How does the rotational Raman spectrum of C₂H₂ respond when one thing is changed?

Question

I am modelling the pure rotational Raman spectrum of C₂H₂ as a linear rotor whose even-J and odd-J lines have weights 1:3. The gas is at 300 K. The laser, at 532 nm, is polarised perpendicular to the scattering plane, and I detect at right angles to the beam. Which way do the lines move, which ones grow, and by how much, if I make one of these changes at a time?

(a) Double the temperature.
(b) Replace both hydrogens by deuterium.
(c) Replace one hydrogen by deuterium.
(d) Double the centrifugal distortion constant.
(e) Halve the laser wavelength.
(f) Turn the laser polarisation into the scattering plane.

Answer

The model

Take a linear H–C–C–H rotor in its vibrational ground state and a Σg⁺ electronic state, with nuclear spins 0 for carbon, 1/2 for hydrogen and 1 for deuterium, and masses 12, 1 and 2 amu. Assume bond lengths of 1.2 Å (C–C) and 1.05 Å (C–H) and a distortion constant D = 2.0 × 10⁻⁶ cm⁻¹. All numbers below belong to this model.

The molecules rotate freely and are in thermal equilibrium. The light is non-resonant, so Placzek's polarisability theory applies. The anisotropy γ = α∥ − α⊥ is taken to be independent of J and of the laser frequency. Isotopic substitution is assumed to leave γ, D and the bond lengths unchanged. Energies and frequencies are wavenumbers, and the levels are

F(J) = BJ(J+1) − DJ²(J+1)²,

with B = h/(8π²cI) = 1.197 cm⁻¹ for the moment of inertia I.

The spectrum

With n the unit vector along the axis and ᾱ the mean polarisability,

αᵢⱼ = ᾱδᵢⱼ + γ(nᵢnⱼ − δᵢⱼ/3).

The first term cannot change J. The second has rank 2. By the Wigner–Eckart theorem its squared matrix element, averaged over initial and summed over final sublevels, is a polarisation factor common to all lines times b(J→J′) = (2J′+1)W². Here W is the 3j symbol with upper row (J, 2, J′) and zeros below. It vanishes unless ΔJ = 0, ±2, and gives

b(J→J+2) = 3(J+1)(J+2)/[2(2J+1)(2J+3)],
b(J→J) = J(J+1)/[(2J−1)(2J+3)],
b(J→J−2) = 3J(J−1)/[2(2J+1)(2J−1)].

These add to 1. By completeness of the rotational states, the polarisation factor is therefore the orientational average of the squared anisotropic amplitude, γ²(3 + cos²χ)/45, where χ is the angle between laser polarisation and analyser.

With x = J + 3/2, the Stokes line S(J), J→J+2, is shifted by

Δ = F(J+2) − F(J) = (4B − 6D)x − 8Dx³.   (1)

For a laser at ν₀ it lies at νₛ = ν₀ − Δ, and its anti-Stokes partner J+2→J lies at νₛ = ν₀ + Δ. At fixed irradiance, the power per molecule in a shifted line is

P ∝ νₛ⁴ p(J) b γ²(3 + cos²χ)/45,   (2)

p(J) = g(2J+1) exp(−hcF/kT)/Z.

The partition function Z normalises the populations p; I sum it to J = 90, where F is still rising. The weight g counts nuclear spin states. Exchanging the two ends multiplies the rotational function by (−1)^J. Protons are fermions, so even J takes their one antisymmetric spin state and odd J their three symmetric ones.

A rule for reasoning

Let θ = hcB/kT be small and J large, drop D, and put νₛ ≈ ν₀. Replacing the sum by an integral gives Z ≈ ḡ/θ, where ḡ is the mean of the even and odd weights. Since (2J+1)b(J→J+2) = (3/4)[x − 1/(4x)], the S lines follow

P ∝ (g/ḡ) θx exp(−θx²).

This peaks at x = 1/√(2θ), so

peak shift ≈ √(8BkT/hc),   peak height ∝ (g/ḡ)√θ.   (3)

For the calculated peak I maximise (2) over continuous J at fixed g, which defines an envelope for each parity. Your starting point has θ = 0.00574. Rule (3) puts the peak at 44.7 cm⁻¹, and the calculation gives 47.0 cm⁻¹.

(a) Twice the temperature

Reasoning: T is absent from (1), so no line moves. By (3) the envelope peak moves outward by a factor √2 and its height falls by the same factor. Because Z doubles, each line is multiplied by about ½ exp(hcF/2kT), with T the original temperature. Lines starting below F = 2 ln2 · kT/hc = 289.1 cm⁻¹ should weaken, and those above should grow.

Calculation: the peak shift is multiplied by 1.39 and the height by 0.684. The crossover is at 288.9 cm⁻¹, so lines up to J = 15 weaken. S(1) is multiplied by 0.503 and S(29) by 6.05.

(b) Two deuterons

Reasoning: heavier ends lower B, by a factor r = 0.721 to 0.8632 cm⁻¹. The line spacing, about 4B, shrinks by r. Higher J values become populated, so the peak shift shrinks by the milder factor √r = 0.849.

Deuterons are bosons. Even J now takes the six symmetric spin states and odd J the three antisymmetric ones, so the alternation reverses from 1:3 to 2:1. For the strong lines g/ḡ falls from 3/2 to 4/3, and for the weak lines it rises from 1/2 to 2/3. The envelope heights should be multiplied by (8/9)√r = 0.755 and (4/3)√r = 1.13.

Calculation: the factors are 0.842 for the peak shift, 0.745 for the strong envelope and 1.12 for the weak one.

(c) One deuteron

Reasoning: the ends are now distinguishable, so every J has all six spin states and the alternation disappears. Taking I about the displaced centre of mass gives B = 1.009 cm⁻¹, or r = 0.843. The peak shift should scale by √r = 0.918. With g/ḡ = 1, the odd envelope should fall by the factor (2/3)√r = 0.612 and the even one rise by 2√r = 1.84.

Calculation: the three factors are 0.914, 0.608 and 1.82.

Changes (a) to (c) redistribute strength while leaving its total nearly fixed. Because the b add to 1, the sum of p·b over all shifted lines is 1 − Σ p(J)b(J→J). At large J, b(J→J) tends to 1/4, which predicts 3/4. The sums are 0.744 at the start, 0.746 for (a), 0.747 for (b) and 0.746 for (c).

Heating moves the envelope of the strong Stokes lines outward and deuteration moves it inward, while all three changes lower its peak. The curves show (2) against the shift, relative to the starting peak, for odd J in C₂H₂, even J in C₂D₂ and all J in C₂HD, with the laser at 532 nm and the gas at 300 K, or 600 K for (a). The vertical line marks the estimate from rule (3), 44.7 cm⁻¹, just short of the calculated starting peak at 47.0 cm⁻¹.

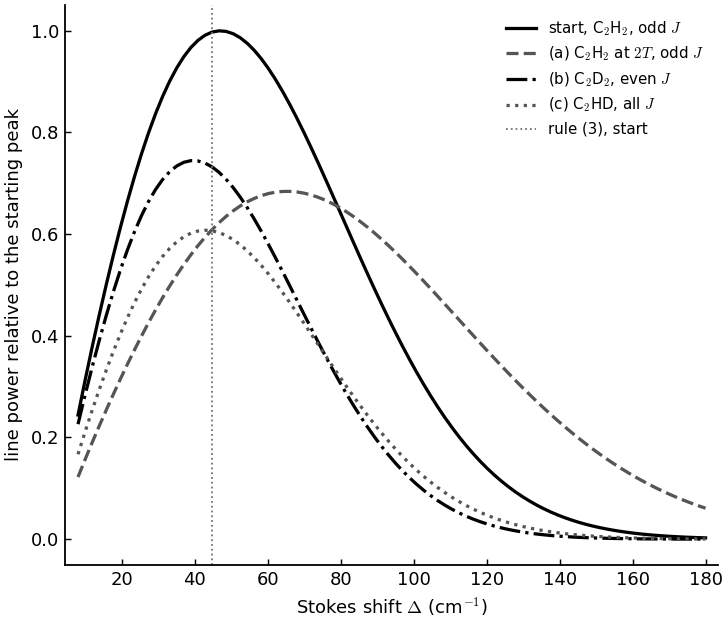

(d) Twice the distortion constant

Reasoning: the upper level of each transition sinks more than the lower one, so every line moves toward the laser. By (1) the displacement is D(6x + 8x³), with D the original value.

A level gains population if it sinks more than the thermal average. The integral approximation gives 2/θ² for the mean of J²(J+1)², so to first order

δP/P ≈ (hcD/kT)[J²(J+1)² − 2/θ²].

This predicts a loss of 0.050% for S(9) and a gain of 0.67% for S(29).

Calculation: S(9) moves inward by 0.0186 cm⁻¹ and loses 0.050%. S(29) moves inward by 0.454 cm⁻¹ and gains 0.68%.

(e) Half the wavelength

Reasoning: shifts and populations stay the same, and νₛ⁴ raises the power about 16-fold. A fixed shift is a smaller fraction of the doubled laser frequency, so Stokes lines gain slightly more than 16 and anti-Stokes lines slightly less. With the upper signs for Stokes lines, the gain is

[(2ν₀ ∓ Δ)/(ν₀ ∓ Δ)]⁴ ≈ 16(1 ± 2Δ/ν₀).

For S(9), at Δ = 50.2 cm⁻¹, the correction 2Δ/ν₀ is 0.53%.

Calculation: the full expression gives 16.09 for S(9) and 15.91 for its anti-Stokes partner.

(f) Polarisation in the scattering plane

Reasoning: define ρ as the power passed by an analyser in the scattering plane divided by that passed by one perpendicular to it. Initially the first analyser is crossed with the laser field and the second is parallel. After the turn, the field points at the detector and both are crossed. The stronger component drops to the level of the weaker, so the signal falls and ρ rises.

Calculation: the factors 3 + cos²χ change from 3 and 4 to 3 and 3. For every shifted line ρ goes from 3/4 to 1, and the power collected without an analyser falls to 6/7 of its value. The isotropic term contributes ᾱ²cos²χ to the unshifted line, so that contribution vanishes.